# Choosing when a fast dislocation-density formula is good enough

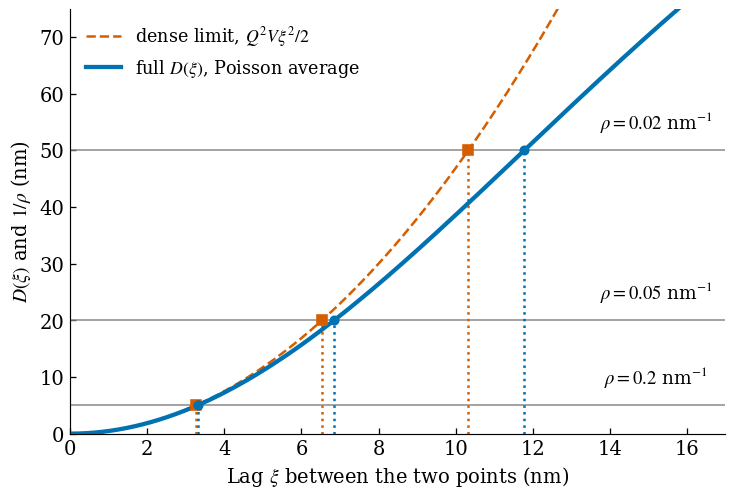

**Need.** A routine must return the density $\rho$ of misfit dislocations lying at random along the interface of a 200 nm SiGe film on silicon. Its input is the lag $\xi$ at which the correlation between X-ray waves scattered from two points, both 20 nm above the interface, has fallen to $1/e$. The method may add at most 15% error to $\rho$. Up to which lag can the fast formula replace the full integral?

**How the method works.** For independent dislocations the correlation is $e^{-\rho D(\xi)}$, so the $1/e$ lag is where $D=1/\rho$. In this isotropic elastic model, $D$ adds up $1-\cos\phi$ over all possible dislocation positions, $\phi$ being the phase difference one dislocation creates between the two points. The fast formula takes $\phi$ as proportional to $\xi$ and replaces $1-\cos\phi$ by $\phi^2/2$. That gives the dashed parabola, whose coefficient contains the scattering vector $Q$ and the integrated squared tilt $V$ of one dislocation.

**Test the sparse case.** Start at the blue dot on the $\rho=0.02$ nm⁻¹ line and go straight up to the dashed curve. You arrive near 65 nm, so the fast formula would return $1/65\approx0.015$ nm⁻¹, about 23% too low. This array needs the integral.

**Set the switch.** At a lag of 8 nm the dashed curve reads about 30 nm and the blue one about 26.5 nm. The returned density is then $26.5/30=0.88$ of the true one, or 12% low. The 15% limit is reached near 9 nm.

**Choice.** Use the parabola up to 8 nm and the integral beyond. The margin is about 3 percentage points in density, or 1 nm in lag. Find the blue dots of the other two arrays: both lie on the fast side.

The switch belongs to this height, film and reflection. The margin covers only the mathematical shortcut; correlated dislocation positions or signs would change both curves' starting assumption.